# How long must a precursor pulse last to coat a blind hole?

A blind cylindrical hole has diameter $d$, depth $L$ and aspect ratio $a=L/d$. Its mouth faces a precursor gas, and its walls and floor are bare at time $t=0$. The aim is the pulse time $t$ after which walls and floor are saturated. The answer will be

$$\frac{Ft}{K}=1+\frac{19}{4}a+\frac32a^2 .$$

Here $F$ is the number of molecules that strike unit area of a flat surface outside the hole per unit time. $K$ is the number of molecules that unit area takes up before it is saturated. The left side is the exposure in units of the exposure that saturates a flat surface.

## 1. Premises

1. **Free-molecular flow.** Molecules in the hole collide with its surfaces and not with each other.
2. **Unit reaction probability.** A surface element captures every molecule that strikes it until it has taken up $K$ per unit area. After that it captures none.
3. **Diffuse reflection.** A saturated wall sends molecules back with the cosine law and with the thermal speed distribution of the gas temperature $T$.
4. **Sharp front.** The wall is saturated from the mouth down to a depth $\ell(t)$ and bare below it. Molecules that cross the front plane are credited to the bare wall next to it. The floor is credited once the wall is full, and then uniformly.
5. **Quasi-steady transport.** The gas profile adjusts to each front position before the front moves appreciably.
6. **Constant conditions.** $F$, $T$ and $d$ stay constant during the pulse, $K$ is the same on walls and floor, and reaction products do not disturb the flow.

The plan has three parts: find the flux that reaches the front, let that flux move the front to the floor, then saturate the floor.

## 2. Diffusion along the saturated wall

Follow one molecule from wall collision to wall collision in a long tube. Let $\theta$ be the angle between its flight direction and the tube axis. Let $\varphi$ be the angle, in the cross-section, between the projected direction and the inward normal.

> **Predict:** the cosine law weights a direction by its component along the normal. What is the probability density in $\theta$ and $\varphi$?

The normal component is $\sin\theta\cos\varphi$, and the solid angle element is $\sin\theta\,d\theta\,d\varphi$. With the normalisation $1/\pi$ of the cosine law,

$$dp=\frac1\pi\sin^2\theta\,\cos\varphi\;d\theta\,d\varphi,\qquad 0<\theta<\pi,\quad -\frac{\pi}{2}<\varphi<\frac{\pi}{2}.$$

Projected on the cross-section, the flight is a chord of length $d\cos\varphi$. The full flight length is therefore $s=d\cos\varphi/\sin\theta$, and the axial displacement is $z=d\cos\varphi\cot\theta$. Their averages are

$$\langle s\rangle=\frac d\pi\int_{-\pi/2}^{\pi/2}\cos^2\varphi\,d\varphi\int_0^\pi\sin\theta\,d\theta=\frac d\pi\cdot\frac\pi2\cdot2=d,$$

$$\langle z^2\rangle=\frac{d^2}\pi\int_{-\pi/2}^{\pi/2}\cos^3\varphi\,d\varphi\int_0^\pi\cos^2\theta\,d\theta=\frac{d^2}\pi\cdot\frac43\cdot\frac\pi2=\frac23d^2 .$$

Let $\bar v$ be the mean speed in the gas. Molecules leaving a wall have a speed distribution weighted by an extra factor $v$, so their mean of $1/v$ is $1/\bar v$. Speed and direction are independent on emission. The mean flight time is therefore $\tau=\langle s\rangle/\bar v=d/\bar v$.

> **Predict:** successive displacements are independent and have zero mean. Which diffusion coefficient follows?

After a long time $t'$ the molecule has made $t'/\tau$ flights on average, and the variance of its axial position is $\langle z^2\rangle t'/\tau$. Diffusion gives the variance $2Dt'$. Hence

$$D=\frac{\langle z^2\rangle}{2\tau}=\frac{d\,\bar v}{3}.$$

This is the Knudsen diffusion coefficient of a long circular tube.

## 3. Transmission from the mouth to the front

One further premise closes the transport problem: Fick's law with this $D$ is used for every saturated length $\ell$, short ones included. This makes the transmission below an approximate one.

At any cross-section let $\Gamma_+$ be the one-way flux toward the floor and $\Gamma_-$ the one-way flux toward the mouth. The net flux is $J=\Gamma_+-\Gamma_-$. Take each of the two groups of molecules as isotropic within its own half-space. The mean of the direction cosine over a half-space is $1/2$, so a group of density $n_\pm$ carries $\Gamma_\pm=n_\pm\bar v/2$. The total density is

$$n=n_++n_-=\frac{2}{\bar v}(\Gamma_++\Gamma_-).$$

> **Predict:** what are $\Gamma_+$ and $\Gamma_-$ at the mouth, and what are they at the front?

At the mouth, the outside gas supplies $\Gamma_+=F$. The net flux is $J$, so $\Gamma_-=F-J$.

At the front, a molecule that crosses the plane next strikes a bare surface, because all surfaces below are bare and there are no gas collisions. It is captured there. Hence $\Gamma_-=0$ and $\Gamma_+=J$.

The two densities are

$$n(0)=\frac{2}{\bar v}(2F-J),\qquad n(\ell)=\frac{2}{\bar v}J .$$

The saturated wall captures nothing and the profile is quasi-steady, so $J$ is the same at every depth down to the front. Fick's law then gives

$$J=D\,\frac{n(0)-n(\ell)}{\ell}=\frac{d\bar v}{3\ell}\cdot\frac{4}{\bar v}(F-J)=\frac{4d}{3\ell}(F-J).$$

Multiply by $3\ell/(4d)$, write $x=\ell/d$, and collect the terms in $J$:

$$J\left(1+\frac34x\right)=F,\qquad W(x)=\frac JF=\frac{1}{1+\frac34x}.$$

The 1 in the denominator is the entrance term. It keeps the flux at the value $F$ when the front is still at the mouth. The term $3x/4$ is the resistance of the saturated tube.

## 4. The front moves down the wall

> **Predict:** during $dt$ the front moves by $d\ell$. Which area receives the molecules, and which area lets them in?

They pass through the cross-section $\pi d^2/4$ and saturate a ring of area $\pi d\,d\ell$. Counting molecules,

$$F\,W(x)\,\frac{\pi d^2}{4}\,dt=K\,\pi d\,d\ell .$$

Divide by $K\pi d^2/4$ and by $W$, and use $d\ell=d\,dx$:

$$\frac FK\,dt=4\left(1+\frac34x\right)dx=(4+3x)\,dx .$$

Integration from $x=0$ at $t=0$ gives the time at which the front reaches the scaled depth $x$:

$$\frac{Ft}{K}=4x+\frac32x^2 .$$

The front reaches the floor at $x=a$, so the wall needs

$$\frac{Ft_{\rm wall}}{K}=4a+\frac32a^2 .$$

> **Predict:** where is the front after a scaled exposure $\sigma=Ft/K$ that is too short to fill the wall?

Solve $\frac32x^2+4x-\sigma=0$ and keep the root that vanishes at $\sigma=0$:

$$x(\sigma)=\frac{\sqrt{16+6\sigma}-4}{3}.$$

Its derivative is $1/\sqrt{16+6\sigma}$, which decreases with $\sigma$. The front slows down as it goes deeper.

## 5. The floor is filled last

> **Predict:** the wall is now saturated over its whole depth. Is the floor exposed to the flux $F$?

It is not. Its molecules have to pass the full saturated tube, so the flux at the floor is $F\,W(a)$. By premise 2 the floor captures all of it until the uptake reaches $K$. The area $\pi d^2/4$ of the floor equals that of the tube's cross-section and cancels:

$$F\,W(a)\,t_{\rm floor}=K,\qquad \frac{Ft_{\rm floor}}{K}=1+\frac34a .$$

Add the two stages:

$$\frac{Ft}{K}=\left(4a+\frac32a^2\right)+\left(1+\frac34a\right).$$

The linear terms combine as $4+\frac34=\frac{19}{4}$, and therefore

$$\boxed{\frac{Ft}{K}=1+\frac{19}{4}a+\frac32a^2}$$

Each part has its own origin:

- $4a$ is the ratio of wall area to mouth area. It is the exposure that the wall would need if the tube had no resistance.
- $\frac32a^2$ is the extra exposure for the wall because molecules must diffuse through the part already saturated.
- $1$ is the exposure of the floor without tube resistance.
- $\frac34a$ is the extra exposure for the floor because of the full tube.

**Check at zero depth.** For $a=0$ the formula gives $Ft=K$, the condition for a flat surface.

Adding the wall and floor stages gives the total exposure, plotted here against the aspect ratio together with the two stages, on logarithmic axes. In the shallowest holes the total is nearly all floor exposure and levels off at the flat-surface value 1. The two stages are equal at $a$ = 0.27, and in deeper holes the wall takes the larger share.

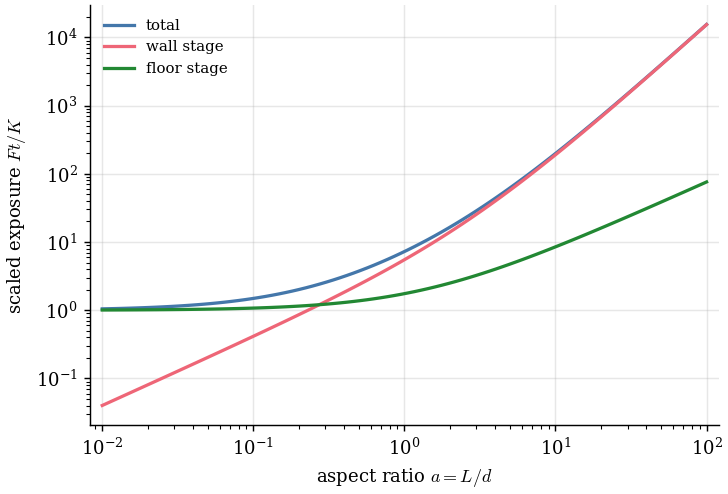

**Check by counting molecules.** Walls and floor together take up $K(\pi dL+\pi d^2/4)$. Per unit area of the mouth this is $K(4a+1)$. The number that arrives at unit area of the mouth is $Ft$. The fraction of arriving molecules that is captured over the whole pulse is thus

$$\eta=\frac{1+4a}{1+\frac{19}{4}a+\frac32a^2}.$$

For $a>0$ the denominator exceeds the numerator by $\frac34a+\frac32a^2$, so $\eta<1$. The rest of the molecules return through the mouth.

## 6. Illustration: a shallow via coated with Al₂O₃

Take a via with $d$ = 100 nm and $L$ = 200 nm, so that $a=2$. The metal precursor is trimethylaluminium, treated as a pure gas of single molecules of mass 72.09 amu, at 500 K and 1 Pa. The saturation uptake is an assumed model parameter, $K$ = 4 molecules per nm². Each captured molecule supplies one aluminium atom. If the oxidant pulse converts them all to oxide, one cycle adds 2 formula units of Al₂O₃ per nm².

> **Predict:** which is larger at $a=2$, the wall term $4a$ or the wall term $\frac32a^2$?

| Contribution to $Ft/K$ | Formula | Value |
|---|---|---|
| Wall, without tube resistance | $4a$ | 8 |
| Wall, tube resistance | $\frac32a^2$ | 6 |
| Floor, without tube resistance | $1$ | 1 |
| Floor, tube resistance | $\frac34a$ | 1.50 |
| Sum | $1+\frac{19}{4}a+\frac32a^2$ | 16.5 |

The term $4a$ is the larger one. The via needs 16.5 times the exposure of a flat surface.

To turn this into a time, use the kinetic-theory flux of an ideal gas of pressure $P$ and molecular mass $m$:

$$F=\frac{P}{\sqrt{2\pi mk_BT}},\qquad t=\frac KF\left(1+\frac{19}{4}a+\frac32a^2\right).$$

The flux is 1.39 × 10²² m⁻² s⁻¹. A flat surface saturates in 2.88 × 10⁻⁴ s, and the via in 0.00476 s. The corresponding exposure $Pt$ is 0.00476 Pa s. Of the molecules that arrive at the mouth during this time, the fraction 0.545 is captured.

Two premises can be tested with the same numbers. For an assumed collision diameter $\delta$ = 0.6 nm, the mean free path $k_BT/(\sqrt2\,\pi\delta^2P)$ is 0.00432 m, more than a thousand times the depth of the via, which supports free-molecular flow. The diffusion time $L^2/D$, with $\bar v=\sqrt{8k_BT/(\pi m)}$, is 3.13 × 10⁻⁹ s, less than a thousandth of the pulse time, which supports quasi-steady transport. Within the model, a precursor pulse of 0.00476 s therefore saturates the walls and floor of this via.